# Removal from periodic asperity renewal with power-law repassivation

In chemical-mechanical polishing of a passivating metal, such as the model of cobalt in alkaline slurry treated here, two steps alternate. A pad asperity wipes the surface film off a small site. The bared metal then oxidises, at a rate that falls as the film grows back, until the next asperity arrives. The mean removal rate of this cycle is derived below in two ways: by counting charge at one site over time, and by counting the film carried off the whole surface at one instant.

## Premises and result

Both derivations use four premises.

1. Each site is contacted at a fixed interval $\tau$, so the contact frequency is $f=1/\tau$.
2. A contact is instantaneous, bares the metal completely and leaves no memory of earlier cycles. It removes no unoxidised metal, so the rate obtained is the oxidative removal rate.
3. At a time $t$ after the latest contact, the anodic current density of metal oxidation is

$$i(t)=A\,t^{-m},\qquad 0<m<1. \tag{1}$$

4. The metal has molar mass $M$ and density $\rho$, and each oxidised atom gives up $n$ electrons. These quantities, $A$ and $m$ are the same at every site and in every cycle.

The current is counted positive and per unit geometric area, and cathodic currents are not subtracted from it. The SI unit of $A$ is $\mathrm{A\,m^{-2}}$ times seconds to the power $m$. If the current density is $i_1$ at a reference time $t_1$, then $A=i_1t_1^{\,m}$.

By Faraday's law, a charge $nF$ oxidises one mole of metal, where $F$ is the Faraday constant. That mole occupies a volume $M/\rho$, so the volume of metal consumed per unit charge is

$$\Omega=\frac{M}{nF\rho}. \tag{2}$$

The removal rate $RR$ is the mean speed at which the metal surface recedes. The result to be derived is

$$RR=\frac{M A\,\tau^{-m}}{nF\rho\,(1-m)}=\frac{\Omega A}{1-m}\,f^{\,m}. \tag{3}$$

## Derivation 1: charge passed at one site

Follow one site from one contact to the next. The current (1) diverges as $t\to0$, so start the integral at a small time $\varepsilon$ and take the limit. The charge per unit area in one cycle is

$$Q(\tau)=\lim_{\varepsilon\to0}\int_\varepsilon^\tau A\,t^{-m}\,dt=\lim_{\varepsilon\to0}\frac{A\left(\tau^{1-m}-\varepsilon^{1-m}\right)}{1-m}=\frac{A\,\tau^{1-m}}{1-m}. \tag{4}$$

The limit is finite because $m<1$. The depth of metal consumed in the cycle is

$$d=\Omega\,Q(\tau)=\frac{\Omega A\,\tau^{1-m}}{1-m}. \tag{5}$$

By premise 2, every cycle consumes the same depth. A polish of duration $T$ that starts at a contact contains $N$ complete cycles, with $N\tau\le T<(N+1)\tau$. The total depth $D$ lies between $Nd$ and $(N+1)d$, which gives

$$\frac{N}{N+1}\,\frac{d}{\tau}\le\frac{D}{T}\le\frac{N+1}{N}\,\frac{d}{\tau}.$$

Both bounds tend to $d/\tau$ as the number of cycles grows. Therefore

$$RR=\frac{d}{\tau}=\frac{\Omega A\,\tau^{-m}}{1-m},$$

which is equation (3).

This route gives the factor $1/(1-m)$ a direct meaning. The mean current density is $\bar i=Q/\tau=i(\tau)/(1-m)$, so the factor is the ratio of the mean current to the current just before the next contact. Equation (4) also shows that the fraction of the cycle's charge passed by time $t$ is $(t/\tau)^{1-m}$.

## Derivation 2: steady population of film thicknesses

Now look at a large area at one instant. Its sites carry films of different thickness, and the contacts strip those that have waited longest. This route finds the thickness distribution from a conservation law and counts the metal leaving in stripped film. It makes no use of the charge integral (4).

### Growth law

Let $x$ be the volume of metal held in the film per unit area. This metal-equivalent thickness is treated as a continuous variable. Suppose that all oxidised metal stays in the film until a contact removes it, and that the film slows its own growth according to

$$v(x)=\frac{dx}{dt}=K\,x^{-p},\qquad K>0,\quad p>0. \tag{6}$$

The constants $K$ and $p$ will be fixed at the end by requiring agreement with premise 3.

### Population balance

Let $g(x)\,dx$ be the fraction of the area with thickness between $x$ and $x+dx$. Every site starts from zero and grows for the same interval, so every site is stripped at the same thickness $X$, as yet unknown. Between $0$ and $X$, area is neither created nor lost, and $g$ obeys the continuity equation

$$\frac{\partial g}{\partial t}+\frac{\partial (v g)}{\partial x}=0. \tag{7}$$

Take the contact times of the different sites to be spread evenly over the cycle. In a time $dt$, a fraction $dt/\tau$ of the area is then stripped at $x=X$ and re-enters at $x=0$, and the distribution is stationary. By equation (7) the flux $vg$ is independent of $x$, and it equals the renewal rate $1/\tau$. Hence

$$g(x)=\frac{1}{\tau\,v(x)}=\frac{x^{p}}{K\tau},\qquad 0<x<X. \tag{8}$$

The area fractions must add up to one, and this fixes $X$:

$$\int_0^X g\,dx=\frac{X^{p+1}}{(p+1)K\tau}=1,\qquad X=\left[(p+1)K\tau\right]^{1/(p+1)}. \tag{9}$$

Each unit of stripped area carries away a metal volume $X$. The amount of metal stored in the film is constant, so the metal surface recedes at the rate at which this volume leaves:

$$RR=\frac{X}{\tau}=\left[(p+1)K\right]^{1/(p+1)}\,\tau^{-p/(p+1)}. \tag{10}$$

### Matching to the current transient

To express $K$ and $p$ through $A$ and $m$, compare how quickly growth slows in the two descriptions. Differentiating equation (6) by the chain rule and eliminating $x=(K/v)^{1/p}$ gives

$$\frac{dv}{dt}=-pK^{2}x^{-2p-1}=-p\,K^{-1/p}\,v^{\,2+1/p}.$$

Equations (1) and (2) require $v=\Omega A\,t^{-m}$. Differentiating this and eliminating $t=(\Omega A/v)^{1/m}$ gives

$$\frac{dv}{dt}=-m\,(\Omega A)^{-1/m}\,v^{\,1+1/m}.$$

The two equations coincide if $2+1/p=1+1/m$ and $pK^{-1/p}=m(\Omega A)^{-1/m}$. Their common form says that $v^{-1/m}$ rises at a constant rate. In both descriptions it starts from zero on bare metal, so the transients are identical. Solving the two conditions yields

$$p=\frac{m}{1-m},\qquad (p+1)K=\left(\frac{\Omega A}{1-m}\right)^{1/(1-m)}. \tag{11}$$

It follows that $1/(p+1)=1-m$ and $p/(p+1)=m$. Substitution into equation (10) gives

$$RR=\frac{\Omega A}{1-m}\,\tau^{-m},$$

which is again equation (3). Positive values of $p$ map onto the range $0<m<1$. For example, parabolic film growth, $p=1$, corresponds to $m=1/2$ and a removal rate proportional to $\sqrt f$.

## Worked example: a model cobalt film

Take the atomic mass of cobalt as 58.93 amu. The other parameters are assumed: a density of 9000 kg/m³, $n$ = 2, an exponent $m$ = 0.6, and a current density $i_1$ = 20 mA/cm² at $t_1$ = 10 ms. The results are those of this model. Equation (2) gives $\Omega$ = 3.39 × 10⁻¹¹ m³/C, and equations (3) to (5) give the following values.

| Interval $\tau$ (ms) | Mean current density (mA/cm²) | Depth per cycle (nm) | $RR$ (nm/min) |
|---|---|---|---|
| 25 | 28.9 | 0.245 | 587 |
| 100 | 12.6 | 0.426 | 256 |
| 400 | 5.47 | 0.742 | 111 |

A shorter interval removes less metal per contact but more per unit time. The first tenth of each cycle passes 40% of the charge. For the interval of 100 ms, the second route gives $p$ = 1.5 and $X$ = 0.426 nm, and hence the same rate of 256 nm/min.

To connect the frequency to tool settings, suppose the pad has $N_c$ contacts per unit area, each of width $w$ across the sliding direction, moving at relative speed $V$. In a time $T$ a site meets the contacts whose centres lie in a strip of area $wVT$, so $f=N_cwV$. Suppose also that arrivals are evenly spaced, that $N_c$ is proportional to the pressure $P$, and that $w$, $A$ and $m$ are independent of $P$ and $V$. Then

$$RR\propto(PV)^m.$$

Doubling $PV$ multiplies the model's rate by 1.52, whereas Preston's law, $RR\propto PV$, would give a factor of 2.

## What each route assumes

Both routes rest on premises 1 to 4. They differ in what they add.

| Aspect | Derivation 1 | Derivation 2 |
|---|---|---|
| Quantity counted | Charge passed | Metal in stripped film |
| Average | One site over many cycles | Many sites at one instant |
| Kinetics | Equation (1), with no mechanism specified | Growth rate set by film thickness, equation (6) |
| Oxidised metal | May dissolve or stay in the film | Stays in the film until stripped |
| Timing between sites | Arbitrary | Spread evenly over the cycle |

### The charge route

Derivation 1 needs the power law over the whole cycle, including its start. To measure the weight of this premise, cap the current at $At_0^{-m}$ for $t<t_0$, with $t_0<\tau$. The charge becomes $At_0^{1-m}+A(\tau^{1-m}-t_0^{1-m})/(1-m)$, so

$$\frac{RR_{\text{cap}}}{RR}=1-m\left(\frac{t_0}{\tau}\right)^{1-m}. \tag{12}$$

With an assumed $t_0$ = 1 ms and $\tau$ = 100 ms, the ratio is 0.905.

The route also uses equal intervals. If the intervals $s$ are instead independent draws from one distribution with mean $\tau$, the law of large numbers gives the rate $\Omega\langle Q(s)\rangle/\tau$. Since $Q$ is concave, Jensen's inequality shows that this cannot exceed the periodic rate. For exponentially distributed intervals,

$$\frac{RR_{\text{random}}}{RR}=\int_0^\infty\left(\frac{s}{\tau}\right)^{1-m}e^{-s/\tau}\,\frac{ds}{\tau}=\Gamma(2-m), \tag{13}$$

where $\Gamma$ is the gamma function. The ratio is 0.887 in the example, and the scaling with $f^m$ is unchanged.

### The population route

Derivation 2 assumes that thickness alone sets the growth rate. This stronger premise lets it treat incomplete stripping, on which equation (1) is silent. Suppose each contact leaves a fraction $\theta$ of the film, with $0\le\theta<1$. In the steady state, equation (8) holds between $\theta X$ and $X$, and normalisation gives $X^{p+1}(1-\theta^{p+1})=(p+1)K\tau$. Each contact removes $(1-\theta)X$, so

$$\frac{RR_{\text{partial}}}{RR}=\frac{1-\theta}{\left(1-\theta^{1/(1-m)}\right)^{1-m}}. \tag{14}$$

For an assumed $\theta$ = 0.5, the ratio is 0.540. Equation (14) does not contain $\tau$, so stripping a fixed fraction of the film changes the prefactor and leaves the rate proportional to the contact frequency to the power $m$.

On logarithmic axes, the removal rate falls with the contact interval along a straight line of slope $-m$, which random intervals and partial stripping lower without tilting, whereas capping the current bends the curve further below it as $\tau$ shortens towards $t_0$. The curves follow equations (3) and (12) to (14) for the model cobalt film, with $m$ = 0.6, $i_1$ = 20 mA/cm² at $t_1$ = 10 ms, $t_0$ = 1 ms for the cap and $\theta$ = 0.5 for partial stripping. For random arrivals, $\tau$ is the mean interval.

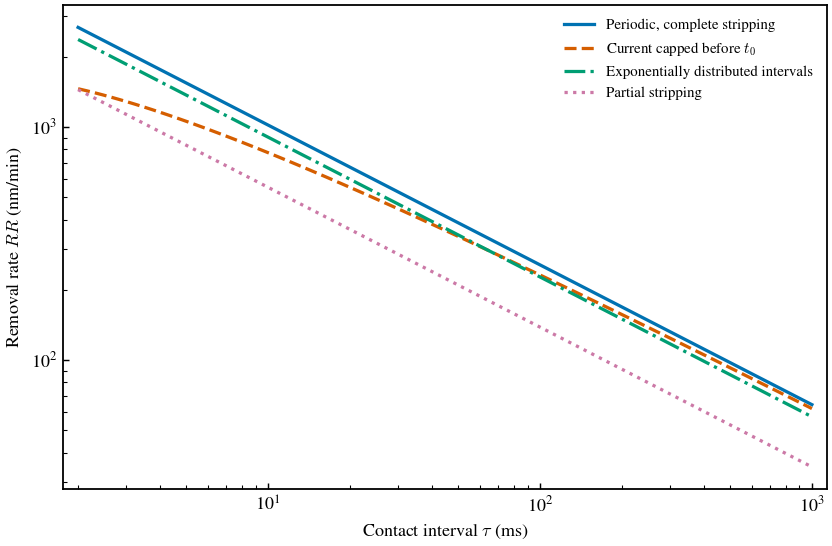

